When a Chebyshev expansion with Jackson damping is cut off after $N$ moments, a sharp level at energy $E_0$ becomes a peak of finite width. Most of us estimate its standard deviation as $\sigma\simeq\pi\sqrt{a^2-E_0^2}/N$, where the energy window runs from $-a$ to $a$. The exact variance is also known in closed form, so we can divide one width by the other. Here $a=500$ meV.

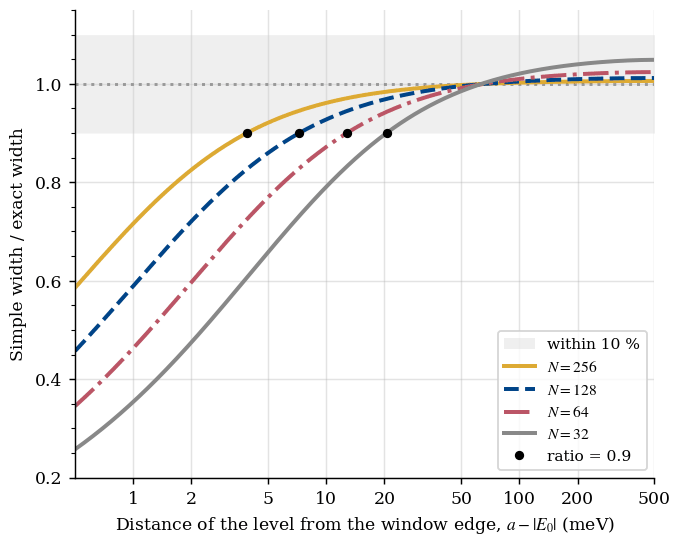

The window edge is off to the left, and the right-hand border is the window centre. Start there and walk left along any curve. You stay in the grey band until you reach the black dot. From the dot to the centre, the simple formula is good to 10 %.

Beyond the dot it promises too narrow a peak. Follow the yellow curve to the left border: the true width there is about 1.7 times the estimate.

What sets the dot? With $x_0=E_0/a$, the exact variance is proportional to $N(1-x_0^2)+x_0^2$, and the simple formula drops the second term. At a small distance $\delta$ from the edge, $1-x_0^2\simeq2\delta/a$, so for large $N$ the ratio is about $(1+a/2N\delta)^{-1/2}$. Set that to 0.9 and you get

$$\delta\simeq2.13\,\frac{a}{N}.$$

For $N=256$ this gives 4.2 meV; drop a line from the dot on the yellow curve and compare. For $N=32$ it gives 33 meV. Now find the dot on the grey curve: it sits well to the left of that. At all four orders drawn, the rule errs on the safe side.

Now look at where the curves bunch together, close to a ratio of one. To the right of it the simple width is slightly too large. To first order in $1/N$, the ratio is $1+\frac{1}{2N}\left[3-x_0^2/(1-x_0^2)\right]$. The bracket vanishes at $x_0^2=3/4$, whatever the order: 67 meV from the edge in this window. So if you want the simple formula at its best, put your level at about 87 % of the half-window, not at the centre.